# The ionising presheath: why the edge density is one half

A plasma fills the gap between two parallel absorbing walls. Ions are born throughout the gap and accelerate outward until they reach the sheath edges. With the premises below, the density $n_s$ at each edge, the potential drop $\Delta\phi$ from midplane to edge, and the distance $L$ from midplane to edge are

$$
\frac{n_s}{n_0}=\frac12,\qquad \Delta\phi=\frac{T_e}{e}\ln 2,\qquad L=\left(\frac{\pi}{2}-1\right)\frac{u_B}{\nu}.
$$

Two routes lead to these three statements. At each **Predict**, cover the lines below it and write down your answer before you read on.

## The model and its conventions

The coordinate $x$ runs from the midplane, $x=0$, toward the right-hand wall. The left half is the mirror image. The density at the midplane is $n_0$, the potential there is $\phi(0)=0$, and the mean ion velocity is $u$. Symmetry gives $u(0)=0$.

The electron temperature $T_e$ is written as an energy, so $T_e/e$ is a voltage. Ions have mass $M$ and charge $+e$. The Bohm speed is

$$
u_B=\sqrt{T_e/M}.
$$

Both routes use these premises for the presheath:

1. The plasma is steady and varies along $x$ alone.
2. Electrons have uniform temperature and obey the Boltzmann relation $n_e=n_0e^{e\phi/T_e}$.
3. The plasma is quasineutral: $n_i=n_e=n$.
4. Each electron ionises at the same constant frequency $\nu>0$, so $\nu n$ ions appear per unit volume and time.
5. Newborn ions have zero mean velocity and zero temperature. Ions exchange no momentum with the gas after birth, and no ions are lost in the volume.
6. The ions form a cold fluid: their pressure is zero.

Premise 6 is separate from premise 5. Ions born at different places fall through different potential drops, and a spread in their velocities $v_i$ contributes to the momentum flux:

$$
Mn\langle v_i^2\rangle=Mnu^2+Mn\langle (v_i-u)^2\rangle .
$$

The last term is the ion pressure. The cold-fluid closure sets it to zero, which represents the ions at each $x$ by one velocity $u$.

## Route 1: balances over a slab

This route counts particles and momentum. Its edge is defined as the place where the quasineutral solution ends because its density gradient becomes infinite.

### Step 1. Count the ions

Let $\Gamma=nu$ be the ion flux. No net flux crosses the midplane, so the ions leaving through the plane at $x$ were born between $0$ and $x$:

$$
\Gamma(x)=\nu\int_0^x n(x')\,dx',\qquad \frac{d\Gamma}{dx}=\nu n .
$$

The flux therefore rises strictly with $x$.

### Step 2. Count the momentum

**Predict.** Ionisation adds ions to the slab. What momentum does it add?

It adds none, because the newborn ions have zero mean velocity. The electric force accounts for the whole change in ion momentum flux:

$$
\frac{d}{dx}(Mnu^2)=enE .
$$

The Boltzmann relation gives $\phi=(T_e/e)\ln(n/n_0)$. With $E=-d\phi/dx$,

$$
enE=-T_e\frac{dn}{dx}.
$$

The force on the ions equals the negative gradient of the electron pressure $nT_e$. The momentum balance becomes

$$
\frac{d}{dx}\left(Mnu^2+nT_e\right)=0 .
$$

**Predict.** What is the constant value of the bracket?

At the midplane $u=0$ and $n=n_0$, so the value is $n_0T_e$. Division by $M$ gives

$$
nu^2+nu_B^2=n_0u_B^2,\qquad n=\frac{n_0}{1+u^2/u_B^2}.
$$

The ion momentum flux grows at the expense of electron pressure.

### Step 3. Find the largest flux

Multiply the momentum integral by $n$ and use $\Gamma=nu$:

$$
\Gamma^2=u_B^2\,n(n_0-n)
=u_B^2\left[\frac{n_0^2}{4}-\left(n-\frac{n_0}{2}\right)^2\right].
$$

**Predict.** The flux keeps rising with $x$. Can this relation supply any flux we ask of it?

It cannot. The square in the bracket is non-negative, so

$$
\Gamma\le \Gamma_{\max}=\frac{n_0u_B}{2},
$$

with equality at $n=n_0/2$. At that point $u=\Gamma/n=u_B$.

The solution starts at $n=n_0$ with $\Gamma=0$. As $\Gamma$ rises, $n$ falls continuously toward $n_0/2$. It cannot then follow the branch $n<n_0/2$, because $\Gamma$ would fall as $n$ fell further, while particle balance demands a rising flux. A return toward $n_0$ would also lower $\Gamma$. The quasineutral solution ends at the maximum.

The plot below shows the density and flux that the momentum integral allows at each ion velocity, scaled so that no parameter remains to be fixed. The flux peaks at $u=u_B$, where the two curves cross at the value 1/2. To the right of the line both curves fall, and particle balance excludes that branch.

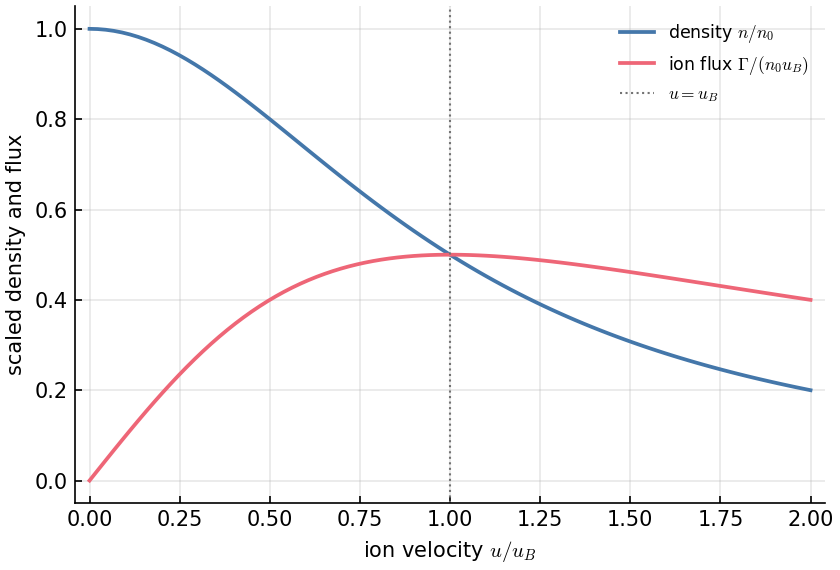

The gradient confirms this. Differentiate $\Gamma^2=u_B^2n(n_0-n)$ and insert $d\Gamma/dx=\nu n$:

$$
\frac{dn}{dx}=-\frac{2\nu n\Gamma}{u_B^2(2n-n_0)} .
$$

As $n$ approaches $n_0/2$ from above, the denominator tends to zero and the numerator does not. The gradient tends to $-\infty$. By this route's definition, the point is the sheath edge:

$$
n_s=\frac{n_0}{2},\qquad u_s=u_B.
$$

### Step 4. Convert density to potential

**Predict.** The density has halved. How far has the potential fallen?

The Boltzmann relation gives $e\phi_s/T_e=\ln(1/2)$. The drop, counted positive, is

$$
\Delta\phi=\phi(0)-\phi_s=\frac{T_e}{e}\ln2.
$$

The ionisation frequency has cancelled from both the density ratio and the drop. It sets the length.

### Step 5. Measure the distance

The form $n(n_0-n)$ suggests an angle. Put

$$
n=n_0\cos^2\theta,\qquad 0\le\theta\le\frac{\pi}{4}.
$$

Then $n_0-n=n_0\sin^2\theta$, and

$$
\Gamma=n_0u_B\sin\theta\cos\theta=\frac{n_0u_B}{2}\sin2\theta .
$$

The midplane is $\theta=0$. The edge is $\theta=\pi/4$, where the density is $n_0/2$.

**Predict.** Which equation has not yet been used to connect $\theta$ with $x$?

It is the particle balance $d\Gamma=\nu n\,dx$. Substitution gives

$$
n_0u_B\cos2\theta\,d\theta=\nu n_0\cos^2\theta\,dx .
$$

Since $\cos2\theta=2\cos^2\theta-1$,

$$
dx=\frac{u_B}{\nu}\left(2-\sec^2\theta\right)d\theta,
\qquad
x=\frac{u_B}{\nu}\left(2\theta-\tan\theta\right).
$$

At $\theta=\pi/4$ this becomes

$$
L=\frac{u_B}{\nu}\left(\frac{\pi}{2}-1\right).
$$

Route 1 is complete.

## Route 2: follow a parcel, then join it to a sheath

This route starts again from the model's premises. It uses the acceleration of a moving parcel, takes potential as the independent variable, and finds the edge speed from Poisson's equation in the sheath.

### Step 1. Dilute the velocity

Follow a thin parcel that moves with the ion fluid and contains $N$ ions per unit wall area. In a time $dt$ it gains $dN=\nu N\,dt$ ions at rest.

**Predict.** Suppose the electric field were zero. Would the parcel's mean velocity stay constant?

It would fall, because the same momentum would be shared among more ions. With the field included, the momentum gained in $dt$ is

$$
d(MNu)=NeE\,dt .
$$

Expand the left side, insert $dN=\nu N\,dt$, and divide by $MN\,dt$:

$$
\frac{du}{dt}=\frac{eE}{M}-\nu u .
$$

The term $-\nu u$ is dilution by newborn ions. It is present although there is no friction with the gas. In a steady flow $du/dt=u\,du/dx$.

### Step 2. Stretch the parcel

If the parcel has thickness $\ell$, then $N=n\ell$. Its front and back move at slightly different speeds, so $d\ell/dt=\ell\,du/dx$. Hence

$$
\nu=\frac1N\frac{dN}{dt}
=\frac{u}{n}\frac{dn}{dx}+\frac{du}{dx}.
$$

Define the dimensionless potential drop $\eta=-e\phi/T_e$. Then $n=n_0e^{-\eta}$ and $eE/M=u_B^2\,d\eta/dx$. With a prime for $d/dx$, the two parcel equations are

$$
uu'=u_B^2\eta'-\nu u,\qquad u'-u\eta'=\nu .
$$

### Step 3. Remove the ionisation frequency

**Predict.** Replace $\nu$ in the first equation by its value from the second. What happens to the derivatives?

Each remaining term contains one derivative:

$$
uu'=u_B^2\eta'-u(u'-u\eta'),
$$

$$
2uu'=(u_B^2+u^2)\eta' .
$$

Let $w=u^2/u_B^2$. Then $w'=2uu'/u_B^2$, and division by $\eta'$ gives a linear equation:

$$
\frac{dw}{d\eta}=1+w,\qquad w(0)=0 .
$$

Its solution is

$$
w=e^\eta-1 .
$$

The division requires $\eta'\ne0$. Solving the two parcel equations for the derivatives shows that this holds for $0<u<u_B$:

$$
\eta'=\frac{2\nu u}{u_B^2-u^2},\qquad
u'=\nu\,\frac{u_B^2+u^2}{u_B^2-u^2}.
$$

At the midplane $u'=\nu>0$, so the ions start outward and $u$ rises.

**Predict.** Can the presheath flow pass smoothly through $u_B$?

It cannot. Below $u_B$ the velocity rises with $x$; above $u_B$ the same formula gives $u'<0$. A flow that starts at rest therefore cannot cross to higher speed, and the presheath delivers ions with

$$
w_s\le1 .
$$

The sheath must settle which value applies.

### Step 4. Ask what the sheath accepts

Take a sheath that is thin compared with $L$, so that ionisation within it is dropped. Let $\chi\ge0$ be the further potential drop beyond the edge, in units of $T_e/e$, and let $y$ point from the edge to the wall. Ions enter with density $n_s$ and a single speed $u_s$. Energy conservation and constant flux give

$$
u^2=u_s^2+2u_B^2\chi,\qquad
n_i=\frac{n_s}{\sqrt{1+2\chi/w_s}} .
$$

The electrons obey $n_e=n_se^{-\chi}$. With $\lambda_s^2=\varepsilon_0T_e/(e^2n_s)$, Poisson's equation is

$$
\lambda_s^2\frac{d^2\chi}{dy^2}
=\frac{1}{\sqrt{1+2\chi/w_s}}-e^{-\chi}.
$$

In the limit $\lambda_s/L\to0$, the sheath is matched to the plasma by letting $\chi$ and $\lambda_s\,d\chi/dy$ tend to zero at its plasma side. Multiply by $d\chi/dy$ and integrate from there:

$$
\frac{\lambda_s^2}{2}\left(\frac{d\chi}{dy}\right)^2
=w_s\left(\sqrt{1+\frac{2\chi}{w_s}}-1\right)+e^{-\chi}-1 .
$$

**Predict.** The left side is a square. What does that demand of the right side near $\chi=0$?

It must not be negative. For small $\chi$ the linear terms cancel, leaving

$$
\frac12\left(1-\frac1{w_s}\right)\chi^2+O(\chi^3).
$$

If $w_s<1$, this is negative for sufficiently small positive $\chi$, so a sheath requires

$$
w_s\ge1 .
$$

The limiting value is allowed. At $w_s=1$, the derivative of the right side with respect to $\chi$ is $(1+2\chi)^{-1/2}-e^{-\chi}$. It is positive for $\chi>0$ because $e^{2\chi}>1+2\chi$. The right side starts at zero and therefore stays positive.

The presheath gives $w_s\le1$ and the sheath demands $w_s\ge1$. Together they give $w_s=1$, or $u_s=u_B$.

### Step 5. Read off the drop and density

**Predict.** Insert $w_s=1$ into $w=e^\eta-1$. Which of the three results appears first?

The potential drop appears first:

$$
e^{\eta_s}=2,\qquad \eta_s=\ln2,\qquad
\Delta\phi=\frac{T_e}{e}\ln2 .
$$

The Boltzmann relation then gives $n_s=n_0e^{-\ln2}=n_0/2$.

### Step 6. Integrate the stretching equation

Write $u'-u\eta'=\nu$ as $\nu\,dx=du-u\,d\eta$ and integrate from midplane to edge:

$$
\frac{\nu L}{u_B}=1-\int_0^{\ln2}\sqrt{e^\eta-1}\,d\eta .
$$

Put $s=\sqrt{e^\eta-1}$. Then $e^\eta=1+s^2$ and $d\eta=2s\,ds/(1+s^2)$. The integral is

$$
\int_0^1\frac{2s^2}{1+s^2}\,ds
=2\int_0^1\left(1-\frac1{1+s^2}\right)ds
=2-\frac{\pi}{2}.
$$

**Predict.** Does subtracting this integral reproduce the length from Route 1?

It does:

$$
\frac{\nu L}{u_B}=1-\left(2-\frac{\pi}{2}\right)=\frac{\pi}{2}-1 .
$$

## A xenon process plasma in a thin planar source

Consider a model source filled with xenon as the process gas. The ion mass is 131.29 amu, and the distance from midplane to sheath edge is 20 mm. The electron temperature is assumed to be 3 eV and the midplane density is assumed to be 10¹⁶ m$^{-3}$. The ions obey the six premises above.

**Predict.** With $L$ and $T_e$ fixed, is $\nu$ still free?

It is not. The length condition requires $\nu=(\pi/2-1)u_B/L$. The results for this model are:

| Quantity | Value |
|---|---:|
| Bohm speed $u_B$ | 1480 m/s |
| Required ionisation frequency $\nu$ | 4.24 × 10⁴ s$^{-1}$ |
| Edge density $n_s$ | 5.00 × 10¹⁵ m$^{-3}$ |
| Presheath drop $\Delta\phi$ | 2.08 V |
| Ion flux to each edge $n_su_B$ | 7.42 × 10¹⁸ m$^{-2}$ s$^{-1}$ |
| Edge Debye length $\lambda_s$ | 0.182 mm |
| Ratio $\lambda_s/L$ | 0.00910 |

**Predict.** At what fraction of $L$ do the ions reach half the Bohm speed: before the middle of the interval, or after it?

In Route 1, $\tan\theta=u/u_B$, so the position is

$$
x=\frac{u_B}{\nu}\left[2\arctan\left(\frac{u}{u_B}\right)-\frac{u}{u_B}\right].
$$

At $u=u_B/2$ this gives $x/L=$ 0.749, beyond the middle. The density there is $4n_0/5$. The remaining fraction 0.251 of the distance carries a fraction 0.678 of the potential drop. The presheath field is concentrated toward the edge.

The mean density follows from particle balance. The production $\nu\bar nL$ in one half equals the flux $n_0u_B/2$ to its edge, so

$$
\frac{\bar n}{n_0}=\frac{u_B}{2\nu L}=\frac{1}{\pi-2},
$$

which is 0.876. The edge density is lower than this mean.

## What each route assumes

Both routes assume the six premises of the model: a steady planar plasma, isothermal Boltzmann electrons, quasineutrality in the presheath, ionisation proportional to electron density, cold newborn ions without later drag or volume loss, and zero ion pressure.

**Route 1** further assumes that the sheath edge is the point where the quasineutral density gradient becomes infinite. It uses neither Poisson's equation nor a model of the sheath. Its density ratio comes from the largest flux that the momentum balance permits.

**Route 2** replaces that edge definition with a sheath calculation. It further assumes $\lambda_s/L\to0$, a steady sheath without ionisation or collisions, ions entering at one speed, Boltzmann electrons throughout the sheath, a potential that falls toward the wall, and a vanishing scaled field at the plasma side. Its edge speed comes from the two inequalities $w_s\le1$ and $w_s\ge1$.

The length $L$ in both routes ends at the sheath edge. The distance from midplane to wall is $L$ plus the sheath thickness.